Student: This attempt at a three-phonon phase space is wrong. It promises a mesh error far below the one it delivers, and I can't find the faulty line.

Lecturer: State the model first.

Student: A phonon of zero wave vector decays into two acoustic phonons at q and −q. Frequencies are written as wavenumbers. For the parent I take the TO frequency of Si, ω₀ = 517 cm⁻¹ (compiled value, Ioffe Institute). For the daughters I assume a one-dimensional branch ω(q) = ωₘ|sin(q/2)|, with q in units of the inverse lattice period and an assumed ωₘ = 400 cm⁻¹, so the results belong to this model. By symmetry the half zone 0 ≤ q ≤ π suffices. The mismatch Δ and the phase space P∞ are

Δ(q) = ω₀ − 2ωₘ sin(q/2),
P∞ = (1/π) ∫ δ(Δ(q)) dq, taken from 0 to π.

The mismatch has one root q*, where |Δ′| = ωₘ cos(q*/2) = √(ωₘ² − ω₀²/4). Hence P∞ = 1/(π|Δ′(q*)|) = 0.001043 cm.

Lecturer: And on the mesh?

Student: I use N points qⱼ = (j + s)h, with h = π/N, j = 0, …, N − 1 and a shift 0 ≤ s < 1. A kernel K replaces the delta function:

P(s) = (1/N) Σⱼ K(Δ(qⱼ)).

By the ripple r I mean the amplitude of the first harmonic of P(s)/P∞ as s runs through one period. Here is the wrong attempt.

(1) The kernel is K(Δ) = exp(−Δ²/W²)/(W√π), which has unit area.

(2) The levels near qⱼ are spaced by Dⱼ = |Δ′(qⱼ)|h, so I give each its own width Wⱼ = aDⱼ.

(3) A Gaussian of width σ leaves the ripple 2 exp(−2π²σ²/D²). My width is W = aD, so r = 2 exp(−2π²a²).

(4) For a target r₀ = 0.0001 I need a = √[ln(2/r₀)/(2π²)] = 0.708. My wrong answer is that the kernel (1) with this a has the ripple r₀.

Lecturer: Test that by shifting the mesh, since P∞ does not depend on s.

Student: For N = 100 and s = 0, 1/4, 1/2, 3/4, the ratio P/P∞ is 0.9997, 0.9858, 1.0002 and 1.0141.

Lecturer: From those four values form

A = √{[P(0) − P(1/2)]² + [P(1/4) − P(3/4)]²}/(2P∞).

If P/P∞ is a constant plus r cos 2π(s − s₀), the two differences are 2rP∞ cos 2πs₀ and 2rP∞ sin 2πs₀, so A = r. Your values give A = 0.0142, against the promised 0.0001. That is the symptom.

Student: Then the mesh is too coarse.

Lecturer: With N = 200 you get A = 0.0141. Your width shrinks in step with the level spacing, so their ratio stays fixed and the ripple survives. Compare the promised exponent with the one you obtained: ln(r₀/2)/ln(A/2) = 2.00. Your exponent is off by a factor of two.

Student: But my kernel is a Gaussian, and it is normalised. How can it be at fault?

Lecturer: The area controls the average over shifts, and the mean of your four ratios differs from 1 by just −5.3 × 10⁻⁵. The ripple depends on the second moment. The faulty line is (3), where you put W in the place of σ. The σ in that formula is the standard deviation, the parameter of

G(Δ) = exp(−Δ²/(2σ²))/(σ√(2π)).

Your kernel has the variance ∫ Δ² K dΔ = W²/2. It falls to half its peak at Δ = ±W√(ln 2), which gives the full width at half maximum Γ. One curve therefore has three different widths:

(5) σ,   W = √2 σ,   Γ = 2√(2 ln 2) σ.

Student: Why should I believe that the ripple formula wants σ and not W?

Lecturer: We derive it. Take Δ to be linear across the Gaussian, with Δ′ ≠ 0, so that D and σ are constant there, and extend the mesh to infinity on both sides. The levels are then ±(j + t)D, where t = s − q*/h. The sum

S(t) = Σⱼ G((j + t)D)

has period 1 in t. In its Fourier coefficient the sum over j joins the unit intervals into the whole real line, which is Poisson summation:

cₘ = ∫ G(uD) exp(−2πimu) du = (1/D) exp(−2π²m²σ²/D²).

The last step is the Fourier transform of G, exp(−σ²κ²/2), at κ = 2πm/D. Since P = S/N and 1/(ND) = P∞,

(6) P/P∞ = 1 + 2 Σ x^(m²) cos 2πmt,   x = exp(−2π²σ²/D²),

with the sum over m = 1, 2, … The first harmonic has the amplitude r = 2x, with the standard deviation in the exponent.

Student: That is one harmonic. The others could add up.

Lecturer: For whole numbers (m − 1)(m − 2) ≥ 0, so m² ≥ 3m − 2. A geometric series then bounds them all, for every shift:

(7) |P/P∞ − 1| ≤ 2x/(1 − x³).

With one fixed σ, x would depend on the slope at each root. The state-dependent choice σⱼ = aDⱼ cancels the slope and gives every such root the same ripple:

(8) σⱼ = a|Δ′(qⱼ)|h,   r = 2 exp(−2π²a²).

Your value of a stands, provided that your kernel gets Wⱼ = √2 aDⱼ.

Student: For a density of states the spacing is |de/dk| dk, the slope of one band. Why not use one phonon's group velocity here?

Lecturer: The spacing in (6) is that of the delta function's argument. For a parent at k and daughters at q and k − q, Δ = ω₀(k) − ω₁(q) − ω₂(k − q). With v = dω/dq for each branch, Δ′ = v₂(k − q) − v₁(q), a difference of velocities. In your model v(−q) = −v(q), so |Δ′| = 2|v|. You had that right in line (2).

Student: I still doubt that a factor √2 in a width can do this much damage.

Lecturer: It is squared inside an exponential. Setting W = aD makes σ = aD/√2, so the true ripple of your sum is

r = 2 exp(−π²a²) = √(2r₀) = 0.0141.

That exceeds the target by the factor √(2/r₀) = 141. For the model decay of the Si phonon it means a swing of ±1.5 × 10⁻⁵ cm, or ±1.4 % of the phase space. Had you set Γ = aD, then (5) would give σ = aD/√(8 ln 2), and

r = 2 exp(−π²a²/(4 ln 2)) = 0.335,

which is 3400 times the target.

Student: You assumed a linear mismatch, and my branch is curved.

Lecturer: Then do the sums on the curved branch, with the same a and each of the three widths in turn set to aDⱼ.

Width set to aDⱼ | r from (6) | A for N = 100 | A for N = 200
σ (mended) | 1.00 × 10⁻⁴ | 1.01 × 10⁻⁴ | 1.00 × 10⁻⁴
W (your attempt) | 0.0141 | 0.0142 | 0.0141
Γ | 0.335 | 0.335 | 0.335

In each row both sums agree with the prediction to within 2 %.

Compare the three choices σ = aD, W = aD and Γ = aD as a varies: the curves give the ripple r from (6), and the points give A on the curved branch for N = 100 and a = 0.708. At that a only the σ curve meets the target r₀ = 0.0001, while your W curve does not reach it until a = 1.00. The curves spread apart on the logarithmic scale, so mistaking the width costs a larger factor the smaller the ripple you ask for.

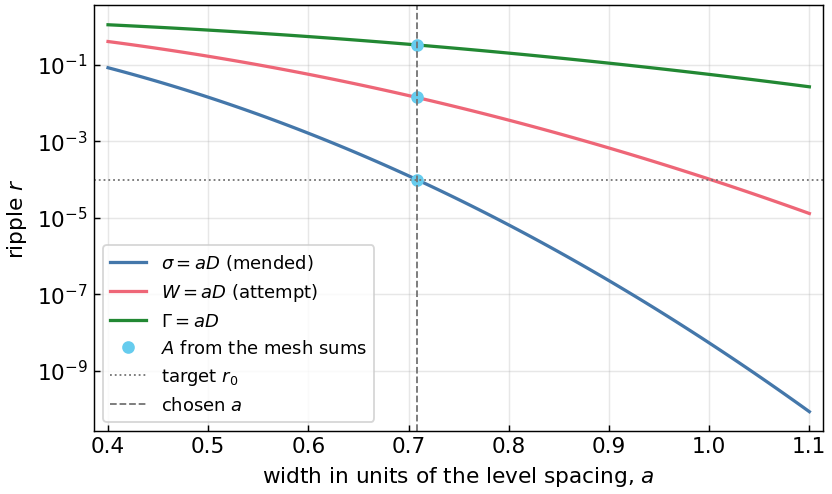

Student: Then why not take a much larger a and forget which width is which?

Lecturer: Because the curvature shifts the average, and (7), derived for a linear mismatch, does not cover that shift. For the mended sum the mean of the four ratios P/P∞ differs from 1 by −1.06 × 10⁻⁴ at N = 100 and by −2.66 × 10⁻⁵ at N = 200. Halving h has divided this offset by about four. Now double a at N = 100. The ripple (8) drops to 2(r₀/2)⁴ = 1.2 × 10⁻¹⁷, yet P(0)/P∞ differs from 1 by −4.24 × 10⁻⁴, about four times the earlier offset.

So choose a from the ripple you accept, and reduce the offset by refining the mesh. For r₀ = 0.0001 the mended width is σ = 0.708 D, which is the same curve as W = 1.00 D or Γ = 1.67 D.